\section*{Film modulus and expansion coefficient from two substrates}

A film bonded to a substrate changes its stress with temperature because the two expand differently. One stress--temperature slope contains two unknowns of the film: its biaxial modulus and its expansion coefficient. The slopes of the same film on two substrates of different, known expansion determine both:
\begin{equation}
M=\frac{s_1-s_2}{\alpha_1-\alpha_2},\qquad
\alpha_f=\frac{s_1\alpha_2-s_2\alpha_1}{s_1-s_2}.
\label{eq:result}
\end{equation}
Here $s_i=d\sigma_i/dT$ is the slope on substrate $i$, $\alpha_i$ is the linear expansion coefficient of that substrate in its surface plane, $\alpha_f$ is that of the film, and $M$ is the biaxial modulus of the film.

\section*{Conventions and premises}

Tensile stress and extension are positive. The surface normal is $z$, and the film lies in the $xy$ plane. Temperature $T$ is counted from a reference temperature $T_0$ inside the interval in which the slopes are read. The derivation uses these premises.

\begin{enumerate}
\item The film is thin compared with the substrate. We work in the limit $h_f/h_s\to0$ of the thickness ratio, in which the surface of the substrate has its free thermal strain.
\item The film stays bonded, so film and substrate share every change of in-plane strain.
\item The film surface is free of traction, and the region considered is far from the film edges. The stress is taken to be equibiaxial, $\sigma_{xx}=\sigma_{yy}=\sigma$, with $\sigma_{zz}=0$ and no shear stress in these axes.
\item Film strains are small and linear elastic in the interval used. There is no plastic flow, creep, grain growth or phase change in it.
\item Substrate and film expand isotropically in the plane. The coefficients $\alpha_1$, $\alpha_2$, $\alpha_f$ and the modulus $M$ are constant in the interval.
\item The film is the same on both substrates in the sense that $M$ and $\alpha_f$ have the same values. The stresses left by deposition may differ.
\item The substrates differ in expansion, $\alpha_1\neq\alpha_2$.
\end{enumerate}

\section*{Step 1: the biaxial modulus}

Take first an elastically isotropic film with Young's modulus $E$ and Poisson ratio $\nu$. Hooke's law for the elastic strain along $x$ reads
\begin{equation}
\varepsilon^{\rm el}_{xx}=\frac{1}{E}\left[\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})\right].
\end{equation}
With the stresses of premise 3 this becomes
\begin{equation}
\varepsilon^{\rm el}=\frac{1-\nu}{E}\,\sigma .
\end{equation}
The $y$ direction gives the same expression. Stress and in-plane elastic strain are therefore related by one constant,
\begin{equation}
\sigma=M\varepsilon^{\rm el},\qquad M=\frac{E}{1-\nu}.
\label{eq:hooke}
\end{equation}

The same form holds for a cubic film whose grains all have a $[111]$ axis along the normal, with any rotation about it. To show this, write the stress in the cube axes of one grain. With the unit normal $\mathbf n=(1,1,1)/\sqrt3$,
\begin{equation}
\sigma_{ij}=\sigma(\delta_{ij}-n_in_j),
\end{equation}
so each diagonal component is $2\sigma/3$ and each off-diagonal component is $-\sigma/3$. The three equal diagonal stresses produce equal normal strains $d$, and the shear stresses produce equal tensor shear strains $o$:
\begin{equation}
d=\frac{2\sigma}{3(C_{11}+2C_{12})},\qquad
o=-\frac{\sigma}{6C_{44}} .
\end{equation}
The second relation uses $\sigma_{ij}=2C_{44}\varepsilon_{ij}$ for $i\neq j$.

Let $\mathbf m$ be any unit vector in the film plane. Then $m_1+m_2+m_3=0$, and
\begin{equation}
\sum_{i\neq j}m_im_j=\Big(\sum_i m_i\Big)^2-\sum_i m_i^2=-1 .
\end{equation}
The strain along $\mathbf m$ is thus $d-o$, whatever the direction of $\mathbf m$. Dividing the stress by this strain gives
\begin{equation}
M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\label{eq:m111}
\end{equation}
Every grain carries the same stress at the same in-plane strain, so Eq.~\eqref{eq:m111} is also the modulus of the film. The following steps use $\sigma=M\varepsilon^{\rm el}$ and apply to both cases.

\section*{Step 2: matching the strains}

Measure the in-plane strain of the film from its stress-free state at $T_0$. At temperature $T$ this strain is the sum of an elastic and a thermal part:
\begin{equation}
\varepsilon_f=\frac{\sigma}{M}+\alpha_f(T-T_0).
\label{eq:filmstrain}
\end{equation}

On substrate $i$ the film has some elastic strain $e_i$ at $T_0$. It contains the strain left by deposition and by the earlier thermal history. From $T_0$ to $T$ the substrate surface extends by $\alpha_i(T-T_0)$, by premise 1, and the film follows it, by premise 2. The same film strain is therefore
\begin{equation}
\varepsilon_f=e_i+\alpha_i(T-T_0).
\label{eq:substrain}
\end{equation}
Equating Eqs.~\eqref{eq:filmstrain} and \eqref{eq:substrain} and solving for the stress yields
\begin{equation}
\sigma_i(T)=Me_i+M(\alpha_i-\alpha_f)(T-T_0).
\label{eq:stress}
\end{equation}

The first term is the stress at $T_0$. It does not depend on $T$ and drops out of the derivative:
\begin{equation}
s_i=\frac{d\sigma_i}{dT}=M(\alpha_i-\alpha_f).
\label{eq:slope}
\end{equation}
Different deposition stresses on the two substrates thus leave the analysis unchanged. The sign follows from the mismatch: if the film expands more than the substrate, $\alpha_f>\alpha_i$, heating makes the stress more compressive and $s_i$ is negative.

\section*{Step 3: solving for the two unknowns}

Write Eq.~\eqref{eq:slope} for both substrates:
\begin{equation}
s_1=M\alpha_1-M\alpha_f,\qquad s_2=M\alpha_2-M\alpha_f .
\end{equation}
These equations are linear in $M$ and in the product $M\alpha_f$. Subtraction removes the product,
\begin{equation}
s_1-s_2=M(\alpha_1-\alpha_2),
\label{eq:difference}
\end{equation}
and division by the nonzero difference $\alpha_1-\alpha_2$ gives the modulus in Eq.~\eqref{eq:result}.

For the expansion coefficient, multiply the first equation by $\alpha_2$ and the second by $\alpha_1$, then subtract:
\begin{align}
s_1\alpha_2-s_2\alpha_1
&=M(\alpha_1\alpha_2-\alpha_f\alpha_2)-M(\alpha_1\alpha_2-\alpha_f\alpha_1)\nonumber\\
&=M\alpha_f(\alpha_1-\alpha_2).
\end{align}
Dividing this by Eq.~\eqref{eq:difference} cancels $M(\alpha_1-\alpha_2)$ and leaves $\alpha_f$, which completes Eq.~\eqref{eq:result}. The divisor is nonzero because $M>0$ and $\alpha_1\neq\alpha_2$.

Equation~\eqref{eq:slope} also has a geometric reading. In a plot of slope $s$ against substrate expansion $\alpha$, the two substrates are two points on a straight line. The line has gradient $M$ and crosses $s=0$ at $\alpha=\alpha_f$. If $s_1$ and $s_2$ have the same sign, $\alpha_1-\alpha_f$ and $\alpha_2-\alpha_f$ have the same sign too. The crossing then lies outside the interval between $\alpha_1$ and $\alpha_2$, and $\alpha_f$ is found by extrapolation.

\section*{Step 4: how errors enter}

\subsection*{Independent errors of the slopes}

Let both slopes have independent errors with the same standard uncertainty $u_s$, small compared with $|s_1-s_2|$. Differentiating Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\partial M}{\partial s_1}=-\frac{\partial M}{\partial s_2}=\frac{1}{\alpha_1-\alpha_2},
\end{equation}
\begin{equation}
\frac{\partial\alpha_f}{\partial s_1}=\frac{\alpha_2-\alpha_f}{s_1-s_2},\qquad
\frac{\partial\alpha_f}{\partial s_2}=-\frac{\alpha_1-\alpha_f}{s_1-s_2}.
\label{eq:sens}
\end{equation}
To first order, the squares of the contributions add:
\begin{equation}
u_M=\frac{\sqrt2\,u_s}{|\alpha_1-\alpha_2|},\qquad
u_\alpha=\frac{u_s\sqrt{(\alpha_1-\alpha_f)^2+(\alpha_2-\alpha_f)^2}}{|s_1-s_2|}.
\label{eq:unc}
\end{equation}
For a given first substrate and a given $u_s$, moving $\alpha_2$ away from $\alpha_1$ reduces $u_M$ in inverse proportion to the difference.

\subsection*{Scale errors of the stress}

Suppose the stress is obtained by dividing a measured film force per width by the film thickness. A wrong thickness then multiplies the slope by a constant factor. If both slopes are multiplied by the same factor $g$, Eq.~\eqref{eq:result} gives $gM$ for the modulus, while $g$ cancels in $\alpha_f$.

If the relative errors differ, with small values $\delta_1$ and $\delta_2$, then $\delta s_i=s_i\delta_i$. Inserting this and Eq.~\eqref{eq:slope} into Eq.~\eqref{eq:sens} gives
\begin{equation}
\delta\alpha_f=\frac{(\alpha_1-\alpha_f)(\alpha_2-\alpha_f)}{\alpha_1-\alpha_2}\,(\delta_1-\delta_2).
\label{eq:scale}
\end{equation}
To first order, the expansion coefficient responds to the difference of the two scale errors.

\subsection*{Errors of the substrate data}

At fixed slopes, $\alpha_f$ is linear in the substrate coefficients:
\begin{equation}
\frac{\partial\alpha_f}{\partial\alpha_1}=-\frac{s_2}{s_1-s_2},\qquad
\frac{\partial\alpha_f}{\partial\alpha_2}=\frac{s_1}{s_1-s_2}.
\label{eq:subsens}
\end{equation}
The two derivatives add up to 1. A common shift of $\alpha_1$ and $\alpha_2$ therefore shifts $\alpha_f$ by the same amount and leaves $M$ unchanged. An error in only one of them changes $M$, and it also changes $\alpha_f$ unless the slope on the other substrate is zero.

\section*{Numerical illustration: sputtered Al on Si and on sapphire}

Consider a model Al film with $[111]$ texture, sputtered in the same way on a Si wafer and on a sapphire wafer. The slopes are read around 293 K in a reversible, elastic interval. The inputs are:

\begin{itemize}
\item Si: $\alpha_1=2.6$ ppm/K at 293 K, compiled by Kaye and Laby Online (NPL).
\item Model sapphire wafer: an assumed isotropic in-plane expansion $\alpha_2=6.0$ ppm/K.
\item Slopes set for this example: $s_1=-2.30$ MPa/K on Si and $s_2=-1.92$ MPa/K on sapphire.
\item Assumed standard uncertainty of each slope: $u_s=0.02$ MPa/K.
\end{itemize}

The differences are $s_1-s_2=-0.38$ MPa/K and $\alpha_1-\alpha_2=-3.4$ ppm/K. Both are negative, so their quotient is positive. Equations~\eqref{eq:result} and \eqref{eq:unc} give

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Standard uncertainty from the slopes\\
\hline
$M$ & 111.8 GPa & 8.3 GPa\\
$\alpha_f$ & 23.2 ppm/K & 1.4 ppm/K
\end{tabular}
\end{center}

Inserting the results into Eq.~\eqref{eq:slope} returns $M(\alpha_1-\alpha_f)=-2.30$ MPa/K and $M(\alpha_2-\alpha_f)=-1.92$ MPa/K, the two slopes that were put in.

The straight line through the two given slopes is compared with the lines obtained when the slope on sapphire is raised or lowered by $u_s=0.02$ MPa/K, with the slope on Si held at −2.30 MPa/K and both substrate coefficients fixed. The lines lie close together between the two substrates and spread on the way to $s=0$. Their crossings, which give $\alpha_f$, range from about 22 to 24 ppm/K.

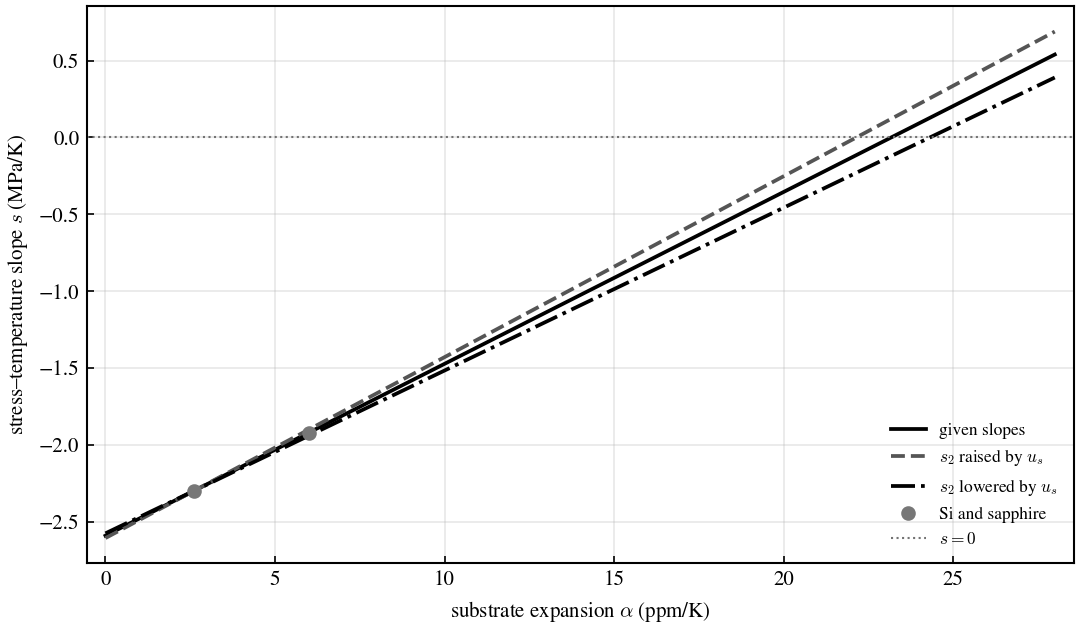

The model's results can be set beside bulk Al. The room-temperature constants $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa, compiled by D. N. Blaschke, give $M_{111}=113.5$ GPa by Eq.~\eqref{eq:m111}. The expansion of Al at 293 K is 23.1 ppm/K, compiled by Kaye and Laby Online (NPL). Each of the two differs from the corresponding model result by less than the standard uncertainty in the table. The slopes of the example are thus compatible with a $[111]$-textured film that has the bulk constants.

The other errors of Step 4 have these sizes in the model:

\begin{itemize}
\item Raising $\alpha_2$ by an assumed 0.1 ppm/K, at fixed slopes, changes $M$ to 108.6 GPa and $\alpha_f$ to 23.8 ppm/K.
\item An assumed difference of 1 per cent between the scale errors of the two stresses shifts $\alpha_f$ by 1.0 ppm/K in magnitude, by Eq.~\eqref{eq:scale}.
\end{itemize}

For these inputs the two-substrate method gives the model film a biaxial modulus of 111.8 GPa and an expansion coefficient of 23.2 ppm/K.